SELF-CONSISTENT PERMITTIVITY OF A RANDOM UNIAXIAL POLYCRYSTAL
Solution key (20 marks)

PROBLEM

A capacitor dielectric consists of equiaxed grains of one uniaxial crystal. The relative permittivity of a grain is a along its optic axis and b across it, with a > 0 and b > 0. The optic axes point in random directions.

Part 1. Find the field inside one spherical grain embedded in an isotropic medium of relative permittivity k. (5 marks)
Part 2. Average the field and the displacement over all orientations. (3 marks)
Part 3. Impose self-consistency and solve for k. (5 marks)
Part 4. Show that k lies between the harmonic mean H = 3/(1/a + 2/b) and the arithmetic mean A = (a + 2b)/3, and find its position between them. (4 marks)
Part 5. Evaluate the result for a model of randomly oriented rutile TiO₂. (3 marks)

PREMISES AND CONVENTIONS

P1. The fields are static, the response is linear, and a, b and k are real relative permittivities. SI units are used, so D = ε₀ ε E.

P2. There is no free charge in the grains or on their boundaries, and there are no separate boundary layers.

P3. The unit vector u gives the optic axis of a grain. All directions of u are equally probable, independently of the volume of the grain.

P4. Effective-medium premise: each grain is treated as a sphere surrounded by a homogeneous isotropic medium of relative permittivity k > 0. Far from the sphere the field is E₀, the same vector for every grain.

P5. Self-consistency: the averages over the grains, written ⟨ ⟩, obey ⟨D⟩ = ε₀ k ⟨E⟩ with the same k as in P4.

I is the unit matrix, and uuᵀ is the matrix with elements uᵢuⱼ. The permittivity matrix of a grain is

ε = b I + (a − b) uuᵀ.

Acting on u it gives a u. Acting on a vector perpendicular to u it gives b times that vector, as required.

PART 1. FIELD INSIDE ONE GRAIN

Put the centre of the sphere at the origin, let its radius be R, and write a position as r = r m, where m is a unit vector. Try a uniform field E inside and a uniform field plus a dipole field outside:

inside: V = −E·r
outside: V = −E₀·r + p·r/r³

The vectors E and p are constants to be found.

Field equations. Inside, εE is uniform, so its divergence is zero. Outside, both terms of V satisfy Laplace's equation, so the divergence of kE is zero there too. The dipole term vanishes far away, which leaves the field E₀.

Continuity of the potential at r = R. For every m,

−R E·m = −R E₀·m + p·m/R².

Therefore

p/R³ = E₀ − E.   (1)

Continuity of the normal displacement at r = R. The outer radial field is −∂V/∂r = E₀·m + 2 p·m/r³. Hence, for every m,

m·(εE) = k (E₀·m + 2 p·m/R³).

Both sides are linear in m, so the vectors themselves must agree:

εE = k (E₀ + 2p/R³).   (2)

Insert (1) into (2):

εE = k (3E₀ − 2E),

(ε + 2k I) E = 3k E₀.   (3)

The matrix ε + 2k I has the eigenvalues a + 2k, b + 2k and b + 2k. All are positive, so (3) has exactly one solution E. Along the optic axis the field is multiplied by f, and across it by g:

f = 3k/(a + 2k),   g = 3k/(b + 2k).   (4)

In matrix form,

E = [g I + (f − g) uuᵀ] E₀.   (5)

Uniqueness. Suppose that two potentials satisfied the same conditions, both with far field E₀. Their difference ψ, with its constant chosen so that ψ vanishes at infinity, falls off at least as 1/r, and its gradient at least as 1/r². Multiply the field equation for ψ by ψ and integrate over a large ball. The terms on the grain surface cancel because ψ and the normal displacement are continuous. The term on the outer surface vanishes as the ball grows, since the area increases as r² while the integrand falls at least as 1/r³. What remains is that the integral of ∇ψ·(permittivity)∇ψ over all space is zero. The permittivity is positive definite everywhere, so ∇ψ = 0. The trial solution is therefore the solution.

PART 2. AVERAGES OVER ORIENTATION

The field in each sphere is uniform. By P3 the volume average over the grains therefore equals the average over directions of u.

Reversing one Cartesian component of u leaves the distribution unchanged, so ⟨uᵢuⱼ⟩ = 0 for i ≠ j. The three averages ⟨uᵢ²⟩ are equal by symmetry, and their sum is ⟨u·u⟩ = 1. Thus

⟨uuᵀ⟩ = I/3.   (6)

Direct integration confirms this for the z component: ½ ∫ cos²θ sin θ dθ from 0 to π equals 1/3.

Apply (6) to (5):

⟨E⟩ = [g + (f − g)/3] E₀ = [(f + 2g)/3] E₀.   (7)

For the displacement, note that ε multiplies the component along u by a and the component across u by b. Hence

εE = [bg I + (af − bg) uuᵀ] E₀,

⟨D⟩ = ε₀ [(af + 2bg)/3] E₀.   (8)

The averages are parallel to E₀ for every direction of E₀. The averaged medium is therefore isotropic, in agreement with the single scalar k in P4.

PART 3. SELF-CONSISTENCY

Insert (7) and (8) into P5:

af + 2bg = k (f + 2g),

(a − k) f + 2(b − k) g = 0.

Insert (4) and divide by 3k, which is positive:

(a − k)/(a + 2k) + 2(b − k)/(b + 2k) = 0.   (9)

This is the spherical-grain effective-medium condition. The factor 2 counts the two principal directions across the optic axis.

Mean field. Since a − k = (a + 2k) − 3k, the first fraction in (9) equals 1 − f. In the same way, (b − k)/(b + 2k) = 1 − g. Condition (9) thus reads

(1 − f) + 2(1 − g) = 0, or f + 2g = 3.   (10)

By (7), ⟨E⟩ = E₀. The mean field in the grains equals the far field of P4 without any further premise.

Solution for k. Multiply (9) by (a + 2k)(b + 2k), which is positive:

(a − k)(b + 2k) + 2(b − k)(a + 2k) = 0.

The two products are

(a − k)(b + 2k) = ab + 2ak − bk − 2k²,
2(b − k)(a + 2k) = 2ab + 4bk − 2ak − 4k².

The terms in ak cancel in the sum:

3ab + 3bk − 6k² = 0,

2k² − bk − ab = 0.   (11)

The product of the two roots is −ab/2, which is negative, so one root is positive and the other negative. P4 requires the positive root:

k = [b + √(b² + 8ab)]/4.   (12)

Check for an isotropic grain. If a = b, the square root is 3b and k = b, as it must be.

PART 4. POSITION BETWEEN THE TWO MEANS

Meaning of the means. If every grain carried the same field E, then ⟨D⟩ = ε₀⟨ε⟩E. By (6), ⟨ε⟩ = [(a + 2b)/3] I = A I. If every grain carried the same displacement D, then ⟨E⟩ = ⟨ε⁻¹⟩D/ε₀. The inverse matrix has the principal values 1/a, 1/b and 1/b, so ⟨ε⁻¹⟩ = [(1/a + 2/b)/3] I = I/H. The arithmetic mean thus belongs to uniform E and the harmonic mean to uniform D.

Sign test. Define

P(x) = 2x² − bx − ab = 2(x − k)(x − k′),

where k′ is the negative root of (11). For x > 0 the factor x − k′ is positive, so P(x) has the sign of x − k. It suffices to evaluate P at the two means.

At the arithmetic mean:

P(A) = 2(a + 2b)²/9 − b(a + 2b)/3 − ab
= [2a² + 8ab + 8b² − 3ab − 6b² − 9ab]/9
= 2(a − b)²/9 ≥ 0.   (13)

At the harmonic mean, written as H = 3ab/(2a + b):

P(H) = ab [18ab − 3b(2a + b) − (2a + b)²]/(2a + b)²
= ab [8ab − 4a² − 4b²]/(2a + b)²
= −4ab(a − b)²/(2a + b)² ≤ 0.   (14)

Therefore

H ≤ k ≤ A,   (15)

and both equalities hold if and only if a = b.

Fractional position. The sum of the roots of (11) is b/2, so k′ = b/2 − k. From P(A) = 2(A − k)(A − k′) and (13),

A − k = (a − b)²/[9(A + k − b/2)].

The distance between the means is

A − H = [(a + 2b)(2a + b) − 9ab]/[3(2a + b)] = 2(a − b)²/[3(2a + b)].

For a ≠ b the ratio is

(A − k)/(A − H) = (2a + b)/[6(A + k − b/2)].   (16)

As a approaches b, A and k approach b, and the right side approaches 3b/(9b) = 1/3. For weak anisotropy, k therefore lies one third of the way down from the arithmetic mean to the harmonic mean.

How does k run between the two means when the anisotropy is no longer weak? The plot shows A, k and H, each divided by b, against a/b on logarithmic axes; no other parameter remains. The three curves meet at a = b and separate on both sides, with k between the means throughout.

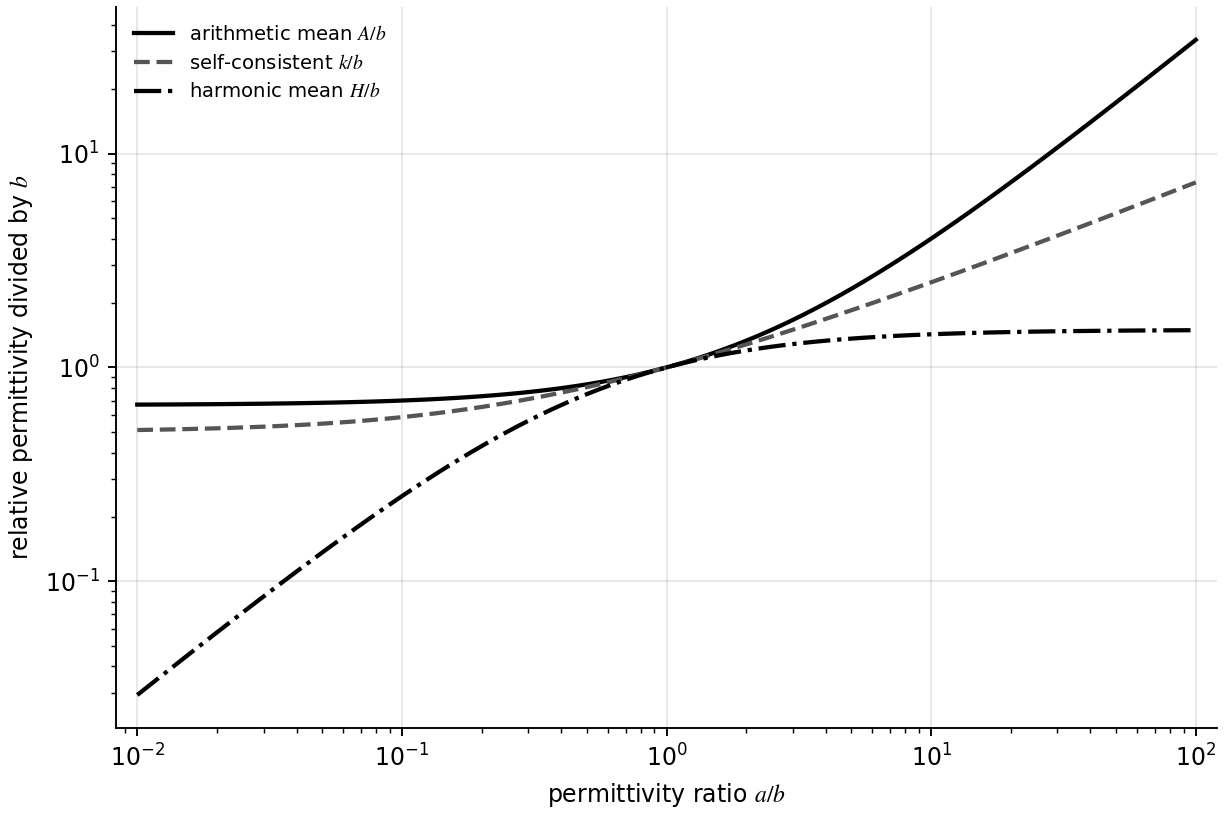

PART 5. ILLUSTRATION: RANDOMLY ORIENTED RUTILE TiO₂

Data. The compiled static dielectric constant of rutile along the c axis is a = 170 (Crystal data cards; temperature not stated). The c axis is the optic axis. For the permittivity across it, the model uses the assumed value b = 90. The results below therefore belong to this model.

Permittivity. The square root in (12) is

√(b² + 8ab) = 361.2,

and hence

k = (90 + 361.2)/4 = 112.8.

Check in the original condition (9). The two terms are

(a − k)/(a + 2k) = 0.1446,
2(b − k)/(b + 2k) = −0.1446.

They cancel.

Comparison with the means:

harmonic mean H = 106.7
self-consistent value k = 112.8
arithmetic mean A = 116.7

The order agrees with (15). The fraction (16) is 0.388.

Fields in the grains. From (4), f = 0.8554 and g = 1.072. A grain whose optic axis lies along E₀ thus carries a field smaller than E₀, and a grain whose optic axis lies across E₀ carries a larger one. The sum f + 2g = 3.000 agrees with (10).

Effect on a storage capacitor. Consider a model plane-parallel capacitor of plate area S and film thickness t. Let the film be described by the homogeneous permittivity k, and leave out edge fields. Its capacitance is C = ε₀kS/t. A film of the same area and thickness with every c axis normal to the plates has C = ε₀aS/t. The ratio of the random film to the oriented film is

k/a = 0.664.

Dependence on the assumed value. Differentiate (11) with respect to b at fixed a:

4k (dk/db) − k − b (dk/db) − a = 0,

dk/db = (k + a)/(4k − b).

By (12) the denominator equals √(b² + 8ab), so it is positive. Here dk/db = 0.783: to first order, raising the assumed b by 1 raises k by this amount.

FINAL ANSWER

Under premises P1 to P5,

k = [b + √(b² + 8ab)]/4, with 3/(1/a + 2/b) ≤ k ≤ (a + 2b)/3.

For the rutile model with a = 170 and the assumed b = 90, k = 112.8.